# Appendix: The Demkov model of quasi-resonant charge transfer

## A.1 Premises and conventions

An ion $\mathrm{X}^+$ passes an atom $\mathrm{Y}$ and can capture an electron, $\mathrm{X}^+ + \mathrm{Y} \to \mathrm{X} + \mathrm{Y}^+$. In state $|1\rangle$ the electron is on $\mathrm{Y}$, and in state $|2\rangle$ it is on $\mathrm{X}$. The collision begins in $|1\rangle$, and the transfer probability $P$ is the population of $|2\rangle$ when it is over. Three premises define the model. Two more, which allow its solution in closed form, are stated in Sections A.3 and A.5.

**Premise 1 (two states).** The electronic state is $c_1|1\rangle + c_2|2\rangle$. The basis is orthonormal and diabatic, meaning that the matrix elements of the time derivative between the basis states are taken to be zero. The Hamiltonian matrix $H_{jk}$ is real and symmetric, and it depends on time through the internuclear distance $R$.

**Premise 2 (constant defect, exponential coupling).** The energy defect $\Delta = H_{22} - H_{11}$ is independent of $R$, and the coupling is

$$
H_{12} = V(R) = A\,e^{-\lambda R}, \tag{A1}
$$

with constants $A$ and $\lambda$ such that $\lambda > 0$ and $2|A| > |\Delta| > 0$.

**Premise 3 (classical straight path).** The nuclei move with constant relative speed $v_0$ and impact parameter $b$, and they are closest at $t = 0$:

$$
R(t) = \sqrt{b^2 + v_0^2 t^2}. \tag{A2}
$$

The mean energy $(H_{11} + H_{22})/2$ multiplies both amplitudes by the same phase factor, so it can be removed without changing any population. With a dot for the time derivative, the Schrödinger equation becomes

$$
i\hbar \begin{pmatrix} \dot c_1 \\ \dot c_2 \end{pmatrix} = H \begin{pmatrix} c_1 \\ c_2 \end{pmatrix}, \qquad H = \begin{pmatrix} -\Delta/2 & V \\ V & \Delta/2 \end{pmatrix}, \tag{A3}
$$

with $|c_1| \to 1$ and $c_2 \to 0$ as $t \to -\infty$.

If $(c_1, c_2)$ solves (A3), substitution shows that $(c_1, -c_2)$ solves it with $A$ replaced by $-A$, and that $(c_1^*, -c_2^*)$ solves it with $\Delta$ replaced by $-\Delta$. Neither operation changes the populations or the initial condition. The transfer probability is therefore independent of both signs, and from here on $A$ and $\Delta$ denote the positive magnitudes.

## A.2 Adiabatic states and the transition zone

The eigenvalues of $H$ are $\pm\varepsilon$, with $\varepsilon = \sqrt{V^2 + \Delta^2/4}$. Define a mixing angle $\theta$ between $0$ and $\pi/4$ by $\varepsilon\cos 2\theta = \Delta/2$ and $\varepsilon\sin 2\theta = V$. The lower and upper eigenvectors, called the adiabatic states, are then

$$
|l\rangle = \cos\theta\,|1\rangle - \sin\theta\,|2\rangle, \qquad |u\rangle = \sin\theta\,|1\rangle + \cos\theta\,|2\rangle. \tag{A4}
$$

At large $R$ the angle tends to zero, so the collision begins in $|l\rangle$. For $V \gg \Delta$ the angle tends to $\pi/4$, and the adiabatic states become the combinations $(|1\rangle \mp |2\rangle)/\sqrt2$, in which the electron is shared equally.

Write the state as $a_l|l\rangle + a_u|u\rangle$. Differentiating (A4) gives $d|l\rangle/dt = -\dot\theta\,|u\rangle$ and $d|u\rangle/dt = \dot\theta\,|l\rangle$, so (A3) is equivalent to

$$
\dot a_l = \frac{i\varepsilon}{\hbar}\,a_l - \dot\theta\,a_u, \qquad \dot a_u = -\frac{i\varepsilon}{\hbar}\,a_u + \dot\theta\,a_l. \tag{A5}
$$

Transitions between the adiabatic states are thus driven by $\dot\theta$. To locate them, define the distance $R_c$ by

$$
2H_{12}(R_c) = \Delta, \qquad R_c = \frac{1}{\lambda}\ln\frac{A}{\Delta/2}, \tag{A6}
$$

which is positive by Premise 2. Since $\tan 2\theta = V/(\Delta/2) = e^{-\lambda(R - R_c)}$, the angle and its derivative are

$$
\theta = \tfrac12\arctan e^{-\lambda(R - R_c)}, \qquad \frac{d\theta}{dR} = -\frac{\lambda}{4\cosh[\lambda(R - R_c)]}. \tag{A7}
$$

The magnitude of $d\theta/dR$ peaks at $R_c$, and its full width at half maximum is $2\,\mathrm{arcosh}(2)/\lambda$.

The effect of the wings of this peak can be bounded. Remove the dynamical phase $\varphi = \hbar^{-1}\int^t \varepsilon\,dt'$ by setting $\tilde a_l = a_l e^{-i\varphi}$ and $\tilde a_u = a_u e^{i\varphi}$. Equation (A5) turns into $d\tilde a_l/dt = -\dot\theta\,e^{-2i\varphi}\tilde a_u$ and $d\tilde a_u/dt = \dot\theta\,e^{2i\varphi}\tilde a_l$. The vector $\tilde{\mathbf a} = (\tilde a_l, \tilde a_u)$ has unit length, so its time derivative has length $|\dot\theta|$. Over any interval from $t'$ to $t''$ in which $R$ is monotonic, the triangle inequality gives

$$
\left\|\tilde{\mathbf a}(t'') - \tilde{\mathbf a}(t')\right\| \le \left|\theta(t'') - \theta(t')\right|. \tag{A8}
$$

Let $w$ be a positive number. By (A7), the angle changes by at most $\tfrac12\arctan e^{-w}$, which is less than $\tfrac12 e^{-w}$, in each of the regions $R > R_c + w/\lambda$ and $R < R_c - w/\lambda$. One traversal of either region therefore changes $\tilde{\mathbf a}$ by less than $\tfrac12 e^{-w}$, whatever the speed. In this sense the transitions are localised in a zone around $R_c$ whose width is set by $1/\lambda$. The adiabatic levels have no minimum of their separation there, because $2\varepsilon$ decreases monotonically with $R$.

## A.3 Reduction to Bessel's equation

Take as independent variable the accumulated coupling phase

$$
x(t) = \frac{1}{\hbar}\int_{-\infty}^{t} V\,dt', \tag{A9}
$$

which increases monotonically from zero because $V > 0$. With $dx/dt = V/\hbar$, equation (A3) reads

$$
i\frac{dc_1}{dx} = -g\,c_1 + c_2, \qquad i\frac{dc_2}{dx} = g\,c_2 + c_1, \qquad g = \frac{\Delta/2}{V}. \tag{A10}
$$

This change of variable involves no approximation, and the trajectory now enters through the function $g(x)$.

On the path (A2) the radial speed is $|\dot R| = v_0\sqrt{1 - b^2/R^2}$. For $b < R_c$ the path crosses $R_c$ twice, each time with the radial speed

$$
v = v_0\sqrt{1 - b^2/R_c^2}. \tag{A11}
$$

Taking the logarithmic derivative of $|\dot R|$ shows that its fractional change per decay length $1/\lambda$ at $R_c$ is

$$
\kappa = \frac{b^2}{\lambda R_c\,(R_c^2 - b^2)}.
$$

**Premise 4 (uniform radial motion through the zone).** The impact parameter satisfies $b < R_c$, with $\kappa \ll 1$. Up to a time $t_1 < 0$ at which the zone has been crossed, $g(x)$ is given the form that it has for uniform radial motion with the speed (A11).

For $\dot R = -v$ the coupling grows as $e^{\lambda v t}$, and (A9) gives $x = V/(\hbar\lambda v)$. Hence

$$
g = \frac{\delta}{x}, \qquad \delta = \frac{\Delta}{2\hbar\lambda v}, \tag{A12}
$$

and the centre of the zone, where $g = 1$, lies at $x = \delta$. Premise 4 fixes the form of $g(x)$, while $x$ keeps its definition (A9) along the path (A2).

The first equation of (A10) now gives $c_2 = i c_1' + (\delta/x)\,c_1$, where a prime denotes $d/dx$. Inserting this in the second gives

$$
-c_1'' + \frac{i\delta}{x}\,c_1' - \frac{i\delta}{x^2}\,c_1 = \frac{i\delta}{x}\,c_1' + \frac{\delta^2}{x^2}\,c_1 + c_1.
$$

The first derivatives cancel, which leaves

$$
c_1'' + \left(1 + \frac{\delta^2 + i\delta}{x^2}\right)c_1 = 0. \tag{A13}
$$

The substitution $c_1 = \sqrt{x}\,Z(x)$ turns this into Bessel's equation $x^2 Z'' + xZ' + (x^2 - \nu^2)Z = 0$, with

$$
\nu^2 = \tfrac14 - i\delta - \delta^2 = \left(-\tfrac12 + i\delta\right)^2.
$$

Choose $\nu = -\tfrac12 + i\delta$. Since $\nu$ is not an integer, the Bessel functions $J_\nu$ and $J_{-\nu}$ are independent solutions.

## A.4 The solution that starts in state 1

The remote past corresponds to $x \to 0$, where $J_\nu(x) \simeq (x/2)^\nu/\Gamma(\nu + 1)$. The solution $\sqrt{x}\,J_{-\nu}$ is proportional to $x^{1 - i\delta}$ there, and the associated $c_2$ is proportional to $(i + 2\delta)\,x^{-i\delta}$. In this solution $c_1$ vanishes while $|c_2|$ stays finite, so it describes a collision that begins in $|2\rangle$, and the initial condition excludes it.

The remaining solution is $c_1 = N\sqrt{x}\,J_\nu(x)$, with a constant $N$. Its partner follows from the recurrence relation $J_\nu' - (\nu/x)J_\nu = -J_{\nu+1}$:

$$
c_2 = iN\sqrt{x}\left[J_\nu' + \frac{\tfrac12 - i\delta}{x}\,J_\nu\right] = -iN\sqrt{x}\,J_{\nu+1}(x). \tag{A14}
$$

As $x \to 0$ this $c_2$ vanishes, as required, and

$$
c_1 \simeq \frac{\sqrt2\,N}{\Gamma(\tfrac12 + i\delta)}\left(\frac{x}{2}\right)^{i\delta}.
$$

Euler's reflection formula gives $|\Gamma(\tfrac12 + i\delta)|^2 = \pi/\cosh\pi\delta$, so $|c_1| \to 1$ requires $|N|^2 = \pi/(2\cosh\pi\delta)$. A constant phase common to both amplitudes is free, and we take $N$ real and positive:

$$
c_1 = \sqrt{\frac{\pi x}{2\cosh\pi\delta}}\;J_{-1/2 + i\delta}(x), \qquad c_2 = -i\sqrt{\frac{\pi x}{2\cosh\pi\delta}}\;J_{1/2 + i\delta}(x). \tag{A15}
$$

Because $H$ is Hermitian, $|c_1|^2 + |c_2|^2 = 1$ holds for every $x$.

## A.5 The one-way transition probability

**Premise 5 (strong coupling inside the zone).** The time $t_1$ can be chosen so that

$$
x_1 \equiv x(t_1) \gg 1 + \delta^2 \qquad\text{and}\qquad \eta \equiv \int_{t_1}^{0}\frac{\Delta^2}{8\hbar V}\,dt \ll 1.
$$

The first condition permits the use of Hankel's asymptotic form, $J_\mu(x) \simeq \sqrt{2/(\pi x)}\,\cos(x - \mu\pi/2 - \pi/4)$, which holds for $x \gg 1 + |\mu|^2$. For $\mu = -\tfrac12 + i\delta$ the argument of the cosine is $x - i\pi\delta/2$, and for $\mu = \tfrac12 + i\delta$ it is smaller by $\pi/2$. Thus (A15) becomes

$$
c_1 \simeq \frac{\cos(x - i\pi\delta/2)}{\sqrt{\cosh\pi\delta}}, \qquad c_2 \simeq -\,\frac{i\sin(x - i\pi\delta/2)}{\sqrt{\cosh\pi\delta}}. \tag{A16}
$$

Since $1 + \delta^2 \ge 2\delta$, the same condition implies $\delta/x_1 \ll 1$. At $t_1$ the mixing angle falls short of $\pi/4$ by $\tfrac12\arctan(\delta/x_1)$, which vanishes in this limit. Then (A4) gives $a_u = (c_1 + c_2)/\sqrt2$ and $a_l = (c_1 - c_2)/\sqrt2$. Applying $\cos z \mp i\sin z = e^{\mp iz}$ to (A16), we obtain

$$
a_u = \frac{e^{-\pi\delta/2}}{\sqrt{2\cosh\pi\delta}}\,e^{-ix}, \qquad a_l = \frac{e^{\pi\delta/2}}{\sqrt{2\cosh\pi\delta}}\,e^{ix}. \tag{A17}
$$

The moduli no longer depend on $x$. The system began in $|l\rangle$, so the probability of changing the adiabatic state in one passage through the zone is $p = |a_u|^2 = e^{-\pi\delta}/(e^{\pi\delta} + e^{-\pi\delta})$, or

$$
\boxed{\,p = \frac{1}{1 + e^{2\pi\delta}} = \frac{1}{1 + \exp[\pi\Delta/(\hbar\lambda v)]}\,} \tag{A18}
$$

The probability of remaining in the lower state is $|a_l|^2 = 1 - p$. At fixed radial speed, $p$ is independent of $A$: by (A6) and (A7), a change of $A$ shifts the zone without changing its shape.

## A.6 The inner region

Between $t_1$ and the closest approach, $R$ decreases monotonically and $\theta$ rises while staying below $\pi/4$. By (A8), the vector $\tilde{\mathbf a}$ changes in this interval by at most $\tfrac12\arctan(\delta/x_1)$, which is less than $\delta/(2x_1)$. Under Premise 5 the amplitudes therefore keep their moduli and acquire the dynamical phases $\mp\hbar^{-1}\int\varepsilon\,dt$, with the upper sign for $a_u$.

The inequality $0 \le \varepsilon - V \le \frac{1}{8}\Delta^2/V$ shows that replacing $\varepsilon$ by $V$ changes these phases by at most $\eta$. After this replacement, the phase gained between $t_1$ and $0$ is $x(0) - x_1$ by (A9). The form (A17) thus continues to hold up to $t = 0$, where

$$
a_u(0) = \sqrt{p}\;e^{-i\Phi/2}, \qquad a_l(0) = \sqrt{1 - p}\;e^{i\Phi/2}, \qquad \Phi \equiv 2x(0). \tag{A19}
$$

Since $V$ is even in $t$, the phase $\Phi$ equals $\hbar^{-1}\int V\,dt$ taken over the whole collision. For $b > 0$, substitute $v_0 t = b\sinh s$, so that $R = b\cosh s$ and $v_0\,dt = b\cosh s\,ds$. The integral representation of the modified Bessel function $K_1$ then gives

$$
\Phi = \frac{2Ab}{\hbar v_0}\int_0^\infty e^{-\lambda b\cosh s}\cosh s\,ds = \frac{2Ab}{\hbar v_0}\,K_1(\lambda b). \tag{A20}
$$

As $b \to 0$, the relation $K_1(z) \simeq 1/z$ gives $\Phi \to (2/\lambda)\,A/(\hbar v_0)$.

## A.7 The complete collision

The outgoing half of the collision follows from the incoming half by symmetry. Let $U$ be the propagator of (A3) from a remote time $-T$ to $0$. It is unitary, and its determinant is $1$ because $H$ is traceless. Its first column is the solution that starts in $|1\rangle$, and these properties fix the second column:

$$
U = \begin{pmatrix} c_1 & -c_2^* \\ c_2 & c_1^* \end{pmatrix},
$$

where the amplitudes are taken at $t = 0$.

The propagator is the limit of a time-ordered product of factors $\exp[-iH(t_k)\tau/\hbar]$ over short steps of duration $\tau$. Each factor is a symmetric matrix, because $H$ is symmetric. Since $H(-t) = H(t)$, the propagator from $0$ to $T$ consists of the same factors in reverse order, and it is therefore the transpose $U^{\mathsf T}$. The amplitude for transfer in the whole collision is

$$
(U^{\mathsf T}U)_{21} = c_1^* c_2 - c_2^* c_1 = 2i\,\mathrm{Im}(c_1^* c_2).
$$

A phase common to $c_1$ and $c_2$ drops out of this expression, so the choice of phase in (A15) does not affect it.

By (A4), $c_1 = a_l\cos\theta + a_u\sin\theta$ and $c_2 = -a_l\sin\theta + a_u\cos\theta$. The terms of $c_1^* c_2$ that contain $|a_l|^2$ and $|a_u|^2$ are real, and the cross terms give $\mathrm{Im}(c_1^* c_2) = \mathrm{Im}(a_l^* a_u)$ for any $\theta$. Premises 1 to 3 thus suffice for the relation

$$
P = 4\left[\mathrm{Im}(c_1^* c_2)\right]_{t=0}^2 = 4\left[\mathrm{Im}(a_l^* a_u)\right]_{t=0}^2. \tag{A21}
$$

Inserting (A19) gives $\mathrm{Im}(a_l^* a_u) = -\sqrt{p(1 - p)}\,\sin\Phi$, and hence $P = 4p(1 - p)\sin^2\Phi$. From (A17), $p(1 - p) = 1/(4\cosh^2\pi\delta)$. Under Premises 1 to 5 the transfer probability is therefore

$$
\boxed{\,P = \mathrm{sech}^2\!\left(\frac{\pi\Delta}{2\hbar\lambda v}\right)\sin^2\Phi\,} \tag{A22}
$$

Here $v$ is the radial speed (A11) at $R_c$, and $\Phi$ is the phase (A20).

The result can be written as $P = p(1 - p)\,|e^{i\Phi} - e^{-i\Phi}|^2$, which displays two interfering routes. On one the system changes its adiabatic state on the way in, and on the other it does so on the way out. Each route has the probability $p(1 - p)$, and their relative phase $2\Phi$ is accumulated on the levels $\pm V$. An average over $\Phi$ at fixed $p$ removes the interference and leaves $\bar P = 2p(1 - p) = \tfrac12\,\mathrm{sech}^2\pi\delta$.

## A.8 Limiting cases

**Small defect.** For $\delta \to 0$, equation (A18) gives $p \to \tfrac12$ and (A22) gives $P \to \sin^2\Phi$. This agrees with the direct solution of (A10) for $g = 0$, which is $c_1 = \cos x$ and $c_2 = -i\sin x$, evaluated at the final value $x = \Phi$.

**Slow passage.** For $\delta \gg 1$, equation (A18) gives $p \simeq e^{-2\pi\delta}$, and the envelope $\mathrm{sech}^2\pi\delta$ of (A22) falls as $4e^{-2\pi\delta}$. Between the two limits the envelope rises monotonically with $v$. It equals $\tfrac12$ when $\cosh\pi\delta = \sqrt2$, that is, at the radial speed

$$
v_{1/2} = \frac{\pi\Delta}{2\hbar\lambda\ln(1 + \sqrt2)}. \tag{A23}
$$

**Zero impact parameter.** For $b = 0$ the path is $R = v_0|t|$, so (A12) holds with $v = v_0$ on the whole incoming half. The solution (A15) can then be inserted directly in (A21), without Premise 5. With $x_0 = A/(\hbar\lambda v_0)$ and $J_\mu(x)^* = J_{\mu^*}(x)$ for positive $x$, the result is

$$
P = \frac{\pi^2 x_0^2}{\cosh^2\pi\delta}\left\{\mathrm{Re}\left[J_{-1/2 - i\delta}(x_0)\,J_{1/2 + i\delta}(x_0)\right]\right\}^2. \tag{A24}
$$

As $x_0 \to \infty$ at fixed $\delta$, Hankel's form shows that the difference between (A24) and (A22) with $\Phi = 2x_0$ tends to zero. For $x_0 \ll 1$, the product of Bessel functions tends to $\cosh(\pi\delta)/[\pi(\tfrac12 + i\delta)]$, and $P \simeq 4x_0^2/(1 + 4\delta^2)^2$. This equals the first-order perturbation result $|\hbar^{-1}\int V e^{i\Delta t/\hbar}\,dt|^2$. 

## A.9 Numerical illustration: K⁺ + Rb

Consider a two-state model of $\mathrm{K}^+ + \mathrm{Rb} \to \mathrm{K} + \mathrm{Rb}^+$. Its assumed parameters are a defect $\Delta$ of 0.15 eV, a coupling prefactor $A$ of 10 eV and a decay constant $\lambda$ of 0.8 Å⁻¹. The results below belong to the model with these assumed values. By Section A.1 the transfer probability does not depend on which of the two channels lies higher.

Take a relative speed $v_0$ of 5.0 × 10⁴ m/s and an impact parameter $b$ of 2 Å. With masses of 39 amu for K and 85 amu for Rb, the kinetic energy of relative motion, $\tfrac12 m v_0^2$ with $m$ the reduced mass, is 346 eV. The coupling at closest approach is 2.02 eV, which is less than a hundredth of that energy and more than ten times the defect. The formulas of the preceding sections give the following values.

| Quantity | Formula | Value |
|---|---|---|
| Centre of the zone, $R_c$ | (A6) | 6.12 Å |
| Full width of the zone at half maximum | $2\,\mathrm{arcosh}(2)/\lambda$ | 3.29 Å |
| Radial speed at $R_c$, $v$ | (A11) | 4.73 × 10⁴ m/s |
| Change of radial speed per decay length, $\kappa$ | Section A.3 | 0.0245 |
| Parameter $\delta$ | (A12) | 0.301 |
| One-way probability, $p$ | (A18) | 0.131 |
| Envelope | $\mathrm{sech}^2\pi\delta$ | 0.455 |
| Phase, $\Phi$ | (A20) | 29.25 rad |
| Transfer probability, $P$ | (A22) | 0.311 |
| Phase average, $\bar P$ | $2p(1 - p)$ | 0.227 |
| Radial speed for an envelope of one half, $v_{1/2}$ | (A23) | 5.08 × 10⁴ m/s |

The radial speed lies below $v_{1/2}$, so the envelope is less than one half. In this collision no value of the phase could make transfer more probable than its absence.

How fast must the collision be for transfer to become the more probable outcome? The plot shows $P$ from (A22), its envelope and the phase average $\bar P$ against $v_0$, with $b$ held at 2 Å and $\Delta$, $A$ and $\lambda$ unchanged. Since $\Phi \propto 1/v_0$, the probability oscillates between zero and the rising envelope, and it can exceed one half only above $v_0$ = 53.7 km/s, where $v = v_{1/2}$, and then only around the maxima of $\sin^2\Phi$.

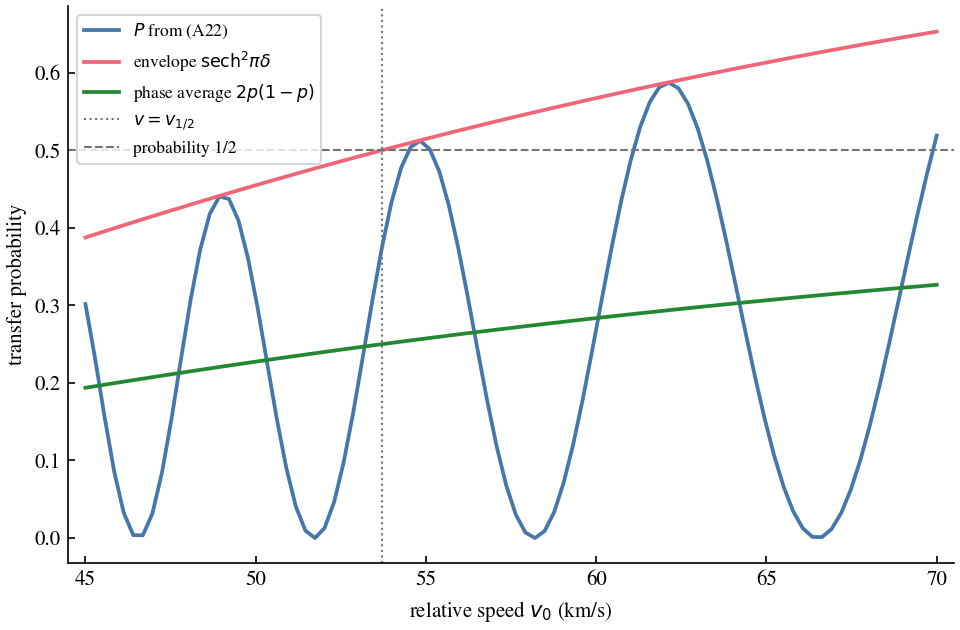

The same collision can be computed without Premises 4 and 5 by integrating (A3) along the path (A2). Start in $|1\rangle$ at a distance of 15 Å along the path before closest approach, and divide the interval up to $t = 0$ into 60 equal steps. In each step apply the propagator $\exp(-iH\tau/\hbar)$, with $H$ taken at the midpoint of the step. This gives an upper-state population $|a_u(0)|^2$ of 0.13 and, through (A21), a transfer probability of 0.32. The closed forms (A18) and (A22) give 0.13 and 0.31, and each agrees with its integrated counterpart to within a tenth of its value.